Hydrogen–chlorine balance for trichlorosilane on Si(100)

RESULT
Let SiH_aCl_b (a + b = 4) adsorb dissociatively at rate d, and let H₂, HCl and SiCl₂ leave at rates r_H₂, r_HCl and r_SiCl₂. All rates count molecules per area and time. At steady coverage, with no H or Cl buried in the film,

r_H₂ − r_SiCl₂ = (a − b)d/2,  R = d − r_SiCl₂,

where R is the net rate of silicon gain; R < 0 means etching. Dichlorosilane gives R = r_HCl/2. Trichlorosilane without added hydrogen gives R = −r_H₂ ≤ 0, hence no net growth.

PROOF
Hydrogen balance: ad = 2r_H₂ + r_HCl.
Chlorine balance: bd = r_HCl + 2r_SiCl₂.
Half their difference is the first relation. The silicon balance is the second. For a = b = 2 the chlorine balance gives r_SiCl₂ = d − r_HCl/2, so R = r_HCl/2. For a = 1, b = 3 the first relation gives r_SiCl₂ = d + r_H₂, so R = −r_H₂.

QUESTION
Trichlorosilane adsorbs on Si(100) at an assumed rate d = 2 nm⁻² s⁻¹, without hydrogen carrier gas. An assumed fraction φ = 0.4 of the surface hydrogen atoms leaves as H₂, the rest as HCl; φ stays fixed. How does R respond to each change alone?
(1) d is doubled.
(2) HCl also adsorbs, at an assumed rate w = 1 nm⁻² s⁻¹.
(3) H₂ also adsorbs, at an assumed rate u = 1 nm⁻² s⁻¹.
(4) A fraction x = 0.5 of the adsorbing trichlorosilane is replaced by dichlorosilane at the same total d.

PREDICTION BY REASONING
(1) Every rate doubles. Etching becomes twice as fast, and the sign stays.
(2) Per added HCl, φ hydrogen atoms leave as H₂. The φ chlorine atoms left without a partner leave as φ/2 SiCl₂. R falls by φw/2.
(3) Per added H₂, 2(1 − φ) hydrogen atoms carry off as many chlorine atoms as HCl. This spares 1 − φ SiCl₂. R rises by (1 − φ)u.
(4) Each replacement brings one chlorine atom fewer, which spares 1/2 SiCl₂, and one hydrogen atom more, which spares (1 − φ)/2. R rises by (1 − φ/2)xd.

CALCULATION
Let h and c be the total supply rates of H and Cl atoms. Then r_HCl = (1 − φ)h, and the chlorine balance gives

R = d − [c − (1 − φ)h]/2.

Values of R in nm⁻² s⁻¹:

Start: h = d, c = 3d; R = −φd/2 = −0.400.
(1) h = 2d, c = 6d, silicon supply 2d; R = −φd = −0.800.
(2) h = d + w, c = 3d + w; R = −φ(d + w)/2 = −0.600.
(3) h = d + 2u, c = 3d; R = (1 − φ)u − φd/2 = 0.200.
(4) h = (1 + x)d, c = (3 − x)d; R = xd − φ(1 + x)d/2 = 0.400.

Changes (1) and (2) strengthen etching; (3) and (4) turn it into growth. Setting R = 0 gives the thresholds

u* = φd/[2(1 − φ)] = 0.667 nm⁻² s⁻¹,
x* = φ/(2 − φ) = 0.250.

Both chosen values exceed their thresholds. The formulas require 0 ≤ φ < 1 and r_SiCl₂ ≥ 0, that is, R no larger than the silicon supply; all five cases satisfy this. The numbers belong to the model with fixed φ, whereas R = −r_H₂ for pure trichlorosilane holds for any φ.

Two of the three lines cross R = 0, the dichlorosilane line at x* = 0.250 and the H₂ line at u*/d = 0.333, while the HCl line falls further below zero. Plotted is R/d against x, u/d or w/d, each changed alone at fixed d and φ = 0.4.

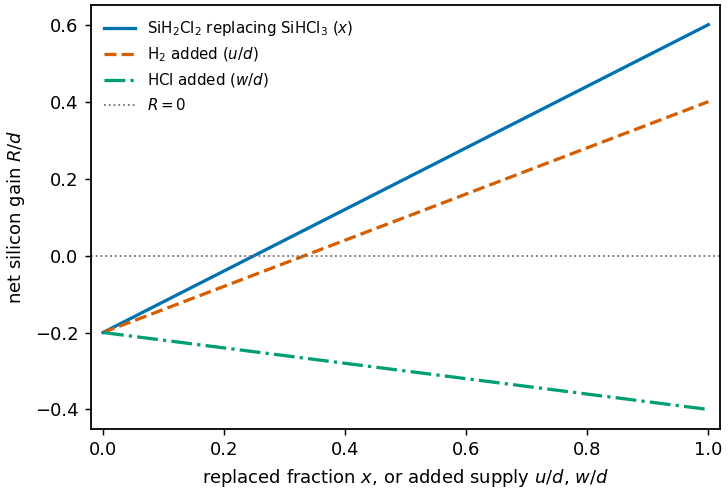

